# Critical purge time between net deposition and net etching

## 1. Model and premises

A fluorinated oxide surface goes through a repeated cycle of four steps: a dose of a metal precursor, a purge of duration $t$, a dose of HF, and a second purge. The model system is HfO₂ with a chloroaluminium precursor AlClL₂, where L is a monovalent ligand. Four formal reactions are assumed. The label (s) marks the solid, (ads) marks an adsorbed molecule, and unmarked species are taken to be gases.

$$\mathrm{HfO_2(s)+4\,HF\to HfF_4(s)+2\,H_2O}\tag{R1}$$

$$\mathrm{HfF_4(s)+4\,AlClL_2\to HfCl_4+4\,AlFL_2}\tag{R2}$$

$$\mathrm{AlF_3(s)+3\,AlClL_2\to AlCl_3+3\,AlFL_2}\tag{R3}$$

$$\mathrm{AlClL_2(ads)+3\,HF\to AlF_3(s)+HCl+2\,HL}\tag{R4}$$

Fluorination (R1) leaves the number of metal atoms in the solid unchanged. In the ligand exchanges (R2) and (R3), each Al atom that arrives as gas leaves as gas, so each exchange lowers that number by one. Fixing (R4) raises it by one.

**Conventions.** Amounts are numbers of atoms per unit area. "Metal" means Hf and Al counted together. $\Delta N$ is the change in the metal content of the solid over one full cycle. Net deposition means $\Delta N>0$ and net etching means $\Delta N<0$. The critical purge time $t_c$ is the value of $t$ at which $\Delta N=0$. The letter $e$ denotes an amount of metal; the exponential function is written $\exp$.

**Premises.**

- **P1, surface.** The surface is flat, uniform and at constant temperature $T$. It is already fluorinated before the first cycle. The purge time $t$ is the same in every cycle.
- **P2, precursor dose.** The dose removes $e>0$ metal atoms from the solid by (R2) and (R3). It leaves $s>0$ adsorbed Al atoms, one per adsorbed molecule. Both $e$ and $s$ are independent of $t$ and of the composition of the surface.
- **P3, purge.** Each adsorbed molecule desorbs independently with a constant first-order rate $k>0$. It carries away its own Al atom and no metal of the solid. Nothing adsorbs or readsorbs during the purge.
- **P4, HF dose.** Each adsorbed molecule is fixed by (R4) with a constant first-order rate $\kappa>0$, while desorption continues at rate $k$. The dose is taken in the long-time limit. No metal leaves the solid during the HF dose or either purge.

## 2. Desorption during the purge

Let $\sigma$ be the amount of adsorbed Al and $t'$ the time since the end of the precursor dose. By P3, a fraction $k\,dt'$ of the molecules present leaves in the interval $dt'$, and there is no source. P2 supplies the initial value:

$$\frac{d\sigma}{dt'}=-k\sigma,\qquad \sigma(0)=s.\tag{1}$$

Multiplying by $\exp(kt')$ gives $d[\sigma\exp(kt')]/dt'=0$. The bracket therefore keeps its initial value $s$, and at the end of the purge

$$\sigma(t)=s\exp(-kt).\tag{2}$$

## 3. Fixing by HF

Let $\tau$ be the time since the start of the HF dose and $a$ the amount of Al fixed in this dose. By P4, an adsorbed molecule has two independent exits, so their rates add. The exit with rate $\kappa$ feeds $a$:

$$\frac{d\sigma}{d\tau}=-(\kappa+k)\,\sigma,\qquad \frac{da}{d\tau}=\kappa\sigma,\qquad a(0)=0.\tag{3}$$

The first equation has the form of (1), with (2) as its initial value. Hence

$$\sigma=s\exp(-kt)\exp[-(\kappa+k)\tau].$$

Insert this in the second equation and integrate from $0$ to $\tau$:

$$a(\tau)=\frac{\kappa}{\kappa+k}\,s\exp(-kt)\,\bigl(1-\exp[-(\kappa+k)\tau]\bigr).\tag{4}$$

In the long-time limit $\sigma\to0$, so no adsorbed molecule is carried into the next cycle. The amount of Al retained as fluoride per cycle is the limit of (4):

$$r(t)=f\,s\exp(-kt),\qquad f=\frac{\kappa}{\kappa+k}.\tag{5}$$

Here $\exp(-kt)$ is the probability that a molecule survives the purge, and $f$ is the probability that a survivor is fixed before it desorbs. *Instantaneous fixing* means the limit $\kappa/k\to\infty$, in which $f=1$ and HF fixes the whole remainder.

## 4. Metal balance and critical time

The solid loses $e$ in the precursor dose (P2) and gains $r$ in the HF dose. By P3 and P4, no other step changes its metal content. Thus

$$\Delta N(t)=f\,s\exp(-kt)-e.\tag{6}$$

The derivative $d\Delta N/dt=-kr$ is negative for every $t$. So $\Delta N$ falls continuously and strictly, from $fs-e$ at $t=0$ towards $-e$ as $t\to\infty$. Three cases follow.

- For $fs<e$, the balance starts negative. Every purge time gives net etching.
- For $fs=e$, the balance starts at zero. Every positive purge time gives net etching.
- For $fs>e$, the balance starts positive and ends negative. It has a zero by the intermediate value theorem, and strict monotony makes that zero unique.

In the third case set (6) to zero. This gives $\exp(kt_c)=fs/e$, and taking the logarithm,

$$t_c=\frac1k\ln\frac{fs}{e},\qquad fs>e.\tag{7}$$

With instantaneous fixing,

$$\boxed{\,t_c=\frac1k\ln\frac{s}{e},\qquad s>e\,}\tag{8}$$

Under P1–P4, a purge shorter than $t_c$ gives net deposition and a longer one gives net etching. The amounts enter through their ratio: doubling $s/e$ adds $\ln2/k$ to the critical time. The condition $fs>e$ is assumed from here on.

**Effect of a finite fixing rate.** Since $1/f=1+k/\kappa$, equation (7) splits into

$$t_c=\frac1k\ln\frac se-\delta,\qquad \delta=\frac1k\ln\Bigl(1+\frac k\kappa\Bigr).\tag{9}$$

For $y>0$, $\ln(1+y)=\int_0^y dz/(1+z)$ lies between $0$ and $y$, because the integrand lies between $0$ and $1$. With $y=k/\kappa$ this gives $0<\delta<1/\kappa$. Desorption during the HF dose thus shortens the critical purge by less than the fixing time $1/\kappa$.

**Shape of the crossover.** Substitute $fs=e\exp(kt_c)$ in (6):

$$\Delta N=-e\,\bigl(1-\exp[-k(t-t_c)]\bigr).\tag{10}$$

The slope at $t_c$ is $-ke$. The net removal $-\Delta N$ reaches a fraction $\eta$ of its limit $e$, with $0<\eta<1$, when $\exp[-k(t-t_c)]=1-\eta$. The purge needed for this is

$$t_\eta=t_c+\frac1k\ln\frac1{1-\eta}.\tag{11}$$

## 5. Repeated cycles: removal of hafnium

Equation (6) counts both metals together. In the first cycle all $e$ removed atoms are Hf. In later cycles some of them are Al fixed earlier, so the Hf removal requires a premise on composition.

- **P5, mixed fluoride layer.** At the end of each cycle the surface carries a well-mixed fluoride layer of $M$ metal atoms, with $M>s$ and $M>e$. The precursor dose removes Hf and Al in proportion to their shares in this layer. If the layer falls short of $M$ after fixing, (R1) makes up the deficit from the oxide. If it exceeds $M$, the surplus is buried beneath it as fluoride. The surplus is drawn from the atoms present before fixing, in proportion to their shares, and reacts no further.

Let $x_n$ be the Al fraction of the layer after $n$ cycles, with $x_0=0$. In cycle $n+1$ the dose leaves $M-e$ old atoms of Al fraction $x_n$, and fixing adds $r$ atoms of Al. There are two cases.

- For $r\le e$, that is $t\ge t_c$, the oxide supplies $e-r$ atoms of Hf. All $M-e$ old atoms stay in the layer.
- For $r>e$, that is $t<t_c$, a surplus of $r-e$ old atoms is buried. Then $M-e-(r-e)=M-r$ old atoms stay in the layer.

Define $q=\max(e,r)$. In both cases $M-q$ old atoms stay, $q-r$ come from the oxide and $q-e$ are buried. Counting the Al in the layer gives

$$Mx_{n+1}=(M-q)\,x_n+r.\tag{12}$$

Setting $x_{n+1}=x_n$ gives the fixed point $x_\infty=r/q$. Subtracting the fixed-point equation from (12) gives

$$x_{n+1}-x_\infty=\Bigl(1-\frac qM\Bigr)(x_n-x_\infty).$$

Apply this $n$ times, starting from $x_0=0$:

$$x_n=\frac rq\Bigl[1-\Bigl(1-\frac qM\Bigr)^{n}\Bigr].\tag{13}$$

Since $r\le s<M$ and $e<M$, the factor $1-q/M$ lies between $0$ and $1$. Hence $x_n$ converges to $x_\infty$, which defines the steady state.

By P5, cycle $j+1$ removes $e(1-x_j)$ atoms of Hf. The total after $n$ cycles follows from (13) and the geometric sum $\sum_{j=0}^{n-1}(1-q/M)^j=(M/q)[1-(1-q/M)^n]$:

$$H_n=\sum_{j=0}^{n-1}e\,(1-x_j)=n\,e\Bigl(1-\frac rq\Bigr)+\frac{e\,r\,M}{q^2}\Bigl[1-\Bigl(1-\frac qM\Bigr)^{n}\Bigr].\tag{14}$$

**Long purge, $t>t_c$.** Here $q=e$ and $x_\infty=r/e<1$. The first term of (14) is $n(e-r)$ and grows without bound; the second stays below $rM/e$. In the steady state each dose removes $ex_\infty=r$ atoms of Al, which equals the amount fixed per cycle. The rest of its capacity, $e-r$, removes Hf. With $\rho$ the number of Hf atoms per volume of oxide, the oxide recedes per cycle by

$$d=\frac{e-r}{\rho}=\frac e\rho\,\bigl(1-\exp[-k(t-t_c)]\bigr).\tag{15}$$

**Short purge, $t\le t_c$.** Here $q=r$ and $x_\infty=1$. The first term of (14) vanishes, and the total Hf removal is bounded:

$$H_\infty=\frac{eM}{r}.\tag{16}$$

No oxide is consumed, because $q-r=0$. The layer turns into AlF₃, and in the steady state the solid gains $r-e$ formula units of AlF₃ per cycle.

Under P1–P5, the time $t_c$ therefore also separates sustained etching of the oxide from a removal of Hf that comes to a stop.

## 6. Mass balance

Let $m_A$, $m_F$ and $m_O$ be the masses of one formula unit of AlF₃, HfF₄ and HfO₂. The atomic masses given in Section 8 yield $m_F>m_A$. Cycle $n+1$ changes the mass in three ways: it adds $r$ units of AlF₃, removes $e$ fluoride units of Al fraction $x_n$, and converts $q-r$ units of HfO₂ into HfF₄. The change in mass per area is

$$\Delta m_{n+1}=r\,m_A-e\,[x_nm_A+(1-x_n)\,m_F]+(q-r)(m_F-m_O).\tag{17}$$

**Steady state.** For $t\ge t_c$ insert $q=e$ and $x_n=r/e$; the terms in $m_A$ cancel, and so do those in $m_F$. For $t\le t_c$ insert $q=r$ and $x_n=1$. The results are

$$\Delta m_\infty=\begin{cases}(r-e)\,m_A, & t\le t_c,\\ (r-e)\,m_O, & t\ge t_c.\end{cases}\tag{18}$$

The steady mass change has the sign of $\Delta N$ and vanishes at $t_c$. Its slope there jumps from $-ke\,m_A$ to $-ke\,m_O$.

**First cycle.** Insert $x_0=0$ in (17). For $r\le e$ this gives $\Delta m_1=-r(m_F-m_A)-(e-r)m_O$, which is negative. For $r>e$ it gives $\Delta m_1=r\,m_A-e\,m_F$, which vanishes at $r=e\,m_F/m_A$. By (5) and (7), the corresponding purge time is

$$t_m=t_c-\frac1k\ln\frac{m_F}{m_A},\tag{19}$$

which is positive when $fs/e>m_F/m_A$. For $t_m<t<t_c$ the first cycle loses mass while it gains metal atoms, because light AlF₃ replaces heavy HfF₄. The zero of the mass change thus locates $t_c$ in the steady state and lies below $t_c$ in the first cycle.

## 7. Temperature and etch rate

- **P6, activated desorption.** The rate follows the Arrhenius law $k=\nu\exp(-E/k_BT)$, with prefactor $\nu$, activation energy $E>0$ and Boltzmann constant $k_B$. The quantities $\nu$, $E$, $s$ and $e$ are independent of $T$, and fixing is instantaneous.

Inserting P6 in (8) and differentiating the logarithm gives

$$t_c(T)=\frac{\ln(s/e)}{\nu}\exp\Bigl(\frac{E}{k_BT}\Bigr),\qquad \frac{d\ln t_c}{dT}=-\frac{E}{k_BT^2}.\tag{20}$$

The critical time falls as the temperature rises. At a fixed purge time $t$, the equation $t_c(T)=t$ gives $E/k_BT=\ln[\nu t/\ln(s/e)]$. The crossover temperature is therefore

$$T_c=\frac{E}{k_B\ln[\nu t/\ln(s/e)]},\qquad \nu t>\ln\frac se.\tag{21}$$

The cycle deposits below $T_c$ and etches above it. If $\nu t\le\ln(s/e)$, then $kt<\ln(s/e)$ because $k<\nu$, and the cycle deposits at every temperature.

**Purge for the fastest etch.** Let $t_0>0$ be the fixed duration of the other three steps. For $t>t_c$ the mean etch rate is $v=d/(t+t_0)$. With $u=k(t-t_c)$ and $b=k(t_c+t_0)$, equation (15) gives

$$v=\frac{ke}{\rho}\,\frac{1-\exp(-u)}{u+b},\qquad \frac{dv}{du}=\frac{ke}{\rho}\,\frac{\exp(-u)\,[1+u+b-\exp u]}{(u+b)^2}.\tag{22}$$

The square bracket equals $b>0$ at $u=0$. Its derivative $1-\exp u$ is negative for $u>0$, and the bracket tends to $-\infty$. It therefore changes sign once, at a value $u_*$ where $v$ has its maximum:

$$\exp u_*=1+u_*+b,\qquad t_*=t_c+\frac{u_*}{k}.\tag{23}$$

## 8. Numerical illustration

Take chloroaluminium species on fluorinated HfO₂ at 200 °C, that is 473.15 K, under P1–P6. The following parameters are assumed, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| Adsorbed Al per dose, $s$ | 4 nm⁻² |
| Metal removed per dose, $e$ | 1 nm⁻² |
| Metal in the fluoride layer, $M$ | 10 nm⁻² |
| Hf density of the oxide, $\rho$ | 28 nm⁻³ |
| Desorption prefactor, $\nu$ | 10¹³ s⁻¹ |
| Desorption energy, $E$ | 1.3 eV |

The given atomic masses are 178.49 amu for Hf, 26.982 amu for Al, 18.998 amu for F and 15.999 amu for O. They yield $m_A$ = 84.0 amu, $m_F$ = 254.5 amu and $m_O$ = 210.5 amu.

**Critical time.** The reduced barrier is $E/k_BT$ = 31.88, so $k$ = 0.142 s⁻¹ and the mean residence time is $1/k$ = 7.03 s. Since $s>e$, equation (8) applies. With $\ln(s/e)$ = 1.39 it gives

**$t_c$ = 9.75 s.**

If instantaneous fixing is replaced by an assumed rate $\kappa$ = 5 s⁻¹, then $f$ = 0.972, and (9) lowers $t_c$ by $\delta$ = 0.197 s. The remaining numbers use $f=1$.

**Balance per cycle.** Equations (5), (6), (13), (17) and (18) give the following values.

| $t$ (s) | $r$ (nm⁻²) | $\Delta N$ (nm⁻²) | $x_\infty$ | $\Delta m_1$ (amu nm⁻²) | $\Delta m_\infty$ (amu nm⁻²) |
|---|---|---|---|---|---|
| 1 | 3.47 | 2.47 | 1 | 36.9 | 207 |
| 5 | 1.96 | 0.964 | 1 | −89.5 | 81.0 |
| 9.75 | 1 | 0 | 1 | −171 | 0 |
| 20 | 0.233 | −0.767 | 0.233 | −201 | −162 |
| 40 | 0.0135 | −0.986 | 0.0135 | −210 | −208 |

By (19), the first-cycle mass change vanishes at $t_m$ = 1.95 s. The purge of 5 s lies between $t_m$ and $t_c$: its first cycle loses mass, although its steady state deposits AlF₃.

Compared with the steady-state mass change $\Delta m_\infty$, the first-cycle change $\Delta m_1$ is lower at every purge time, as plotted here at 200 °C for $s$ = 4 nm⁻², $e$ = 1 nm⁻² and $f=1$. The first-cycle curve crosses zero already at $t_m$, while the steady-state curve crosses at $t_c$, where it steepens by the factor $m_O/m_A$ = 2.51 as deposition of AlF₃ gives way to etching of HfO₂. For long purges both curves approach $-e\,m_O$ = −210 amu nm⁻².

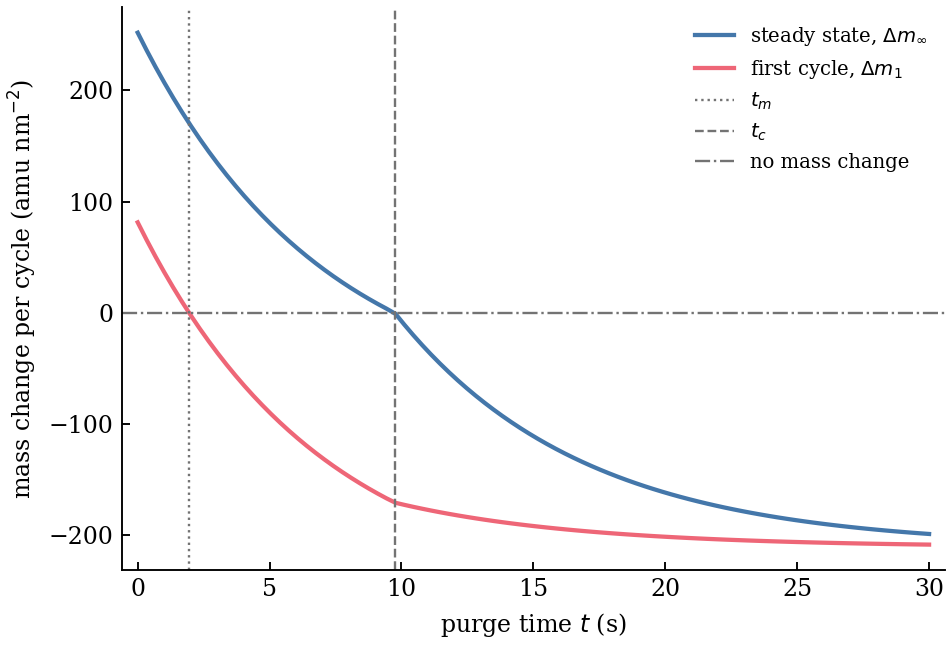

**Hafnium removed.** With the purge of 20 s, equation (14) gives a removal of 79.1 Hf atoms per nm² in 100 cycles. The oxide recedes by 0.0274 nm per cycle, against the long-purge limit $e/\rho$ = 0.0357 nm. With the purge of 5 s, the removal is bounded by (16) at 5.09 Hf atoms per nm², whatever the number of cycles.

**Temperature.** By (20), $d\ln t_c/dT$ = −0.0674 K⁻¹. By (21), the purge of 5 s, which deposits at 200 °C, etches above 210 °C.

**Choice of purge.** By (11), reaching the fraction $\eta$ = 0.9 of the limiting etch per cycle takes a purge of 25.9 s. If the other three steps last $t_0$ = 10 s, then $b$ = 2.81, and (23) gives $u_*$ = 1.71. The mean etch rate is greatest at $t_*$ = 21.8 s, where the oxide recedes by 0.0292 nm per cycle.